# Past electron 2

Magnesium, with its core replaced by a pseudopotential, keeps two valence electrons. I hold one still and walk the other round a circle towards it, watching the optimized Slater-Jastrow wavefunction $\Psi_{SJ}$. In (a) the repulsion shoots up without limit at 0°. In (c) the black curve only dips to a corner, well above zero. What pays for the infinite repulsion?

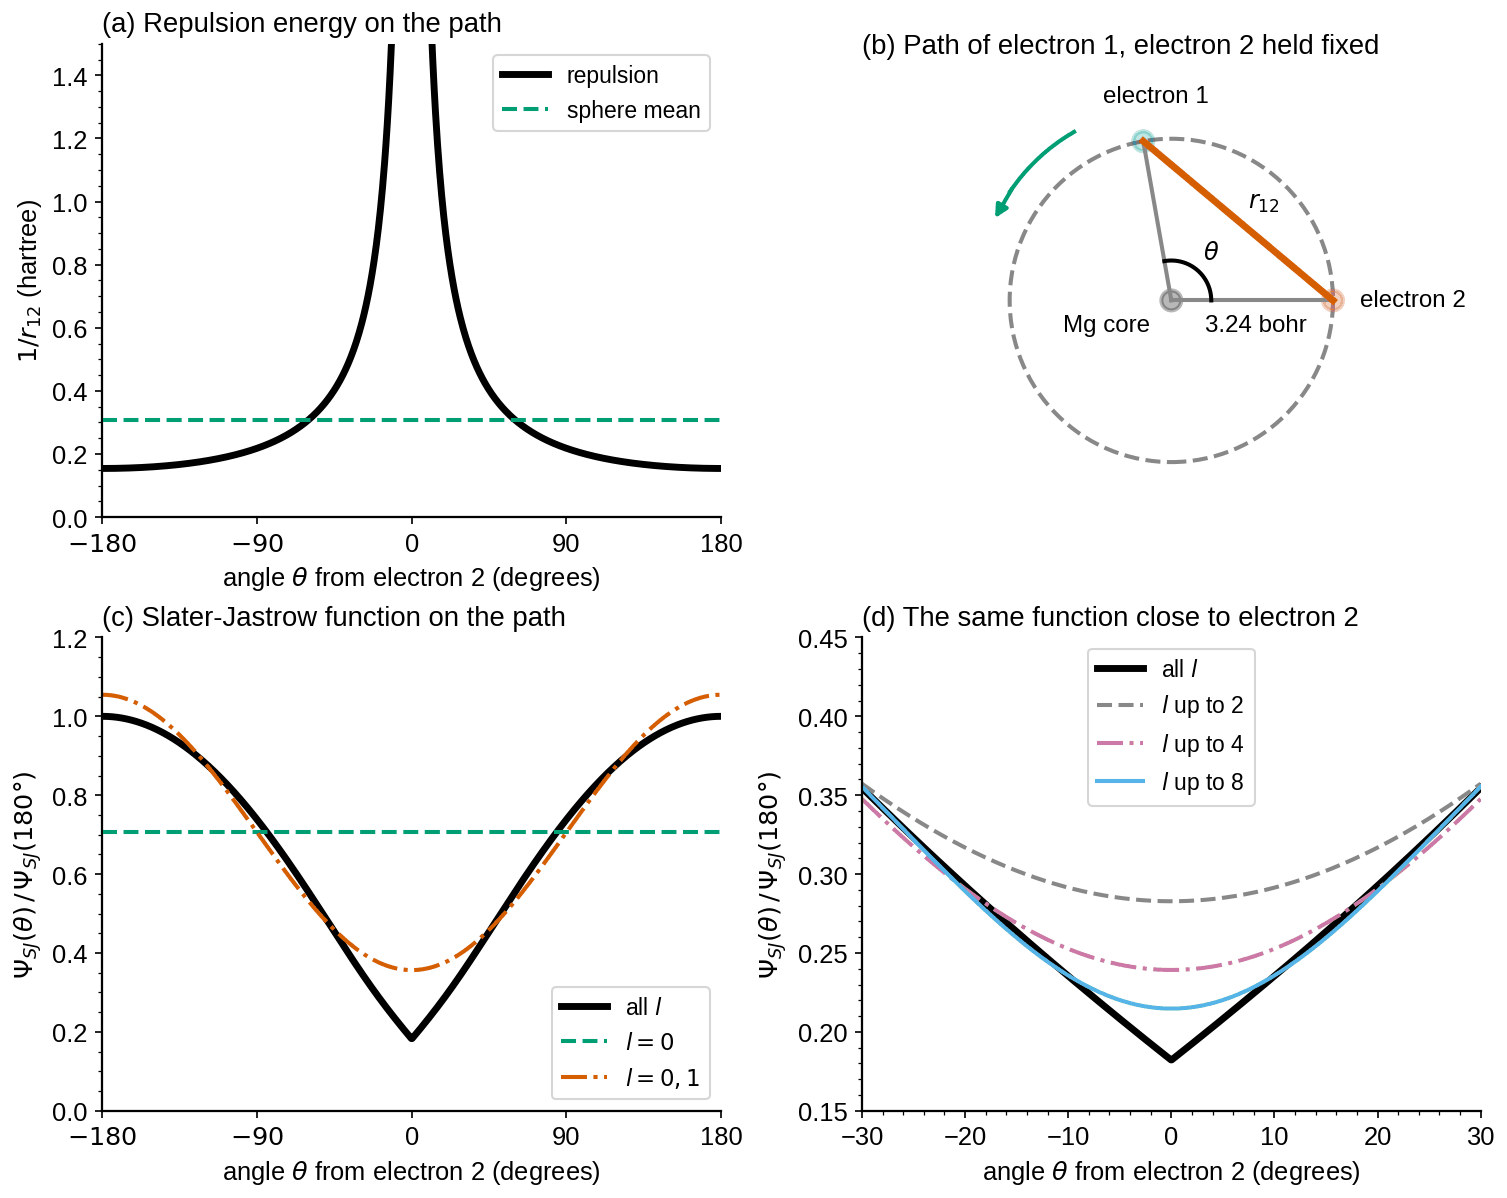

Perhaps the corner itself. At small separation $r_{12}$, a slope $\Psi'$ adds a kinetic term $-2\Psi'/r_{12}$ (hartree, bohr). It cancels the repulsion term $\Psi/r_{12}$ if $\Psi'/\Psi=\tfrac12$. This slope was built into the function, so I should find it in the drawing.

Walk on from contact to 10°:

$$r_{12}=2(3.24)\sin 5^\circ\approx0.565$$

A constant relative slope of ½ would multiply $\Psi$ by $e^{0.565/2}\approx1.33$. I take the black tip in (d), multiply, and land slightly above the black curve at 10°. Good: the relative slope starts at ½ and eases off with distance.

Now the coloured and grey curves in (d). Adding angular terms lowers the bottom, but each finite sum carries the electron through 0° with zero slope. Its kinetic term stays finite there, so the spike in (a) goes unpaid. The corner needs the endless tail of $l$.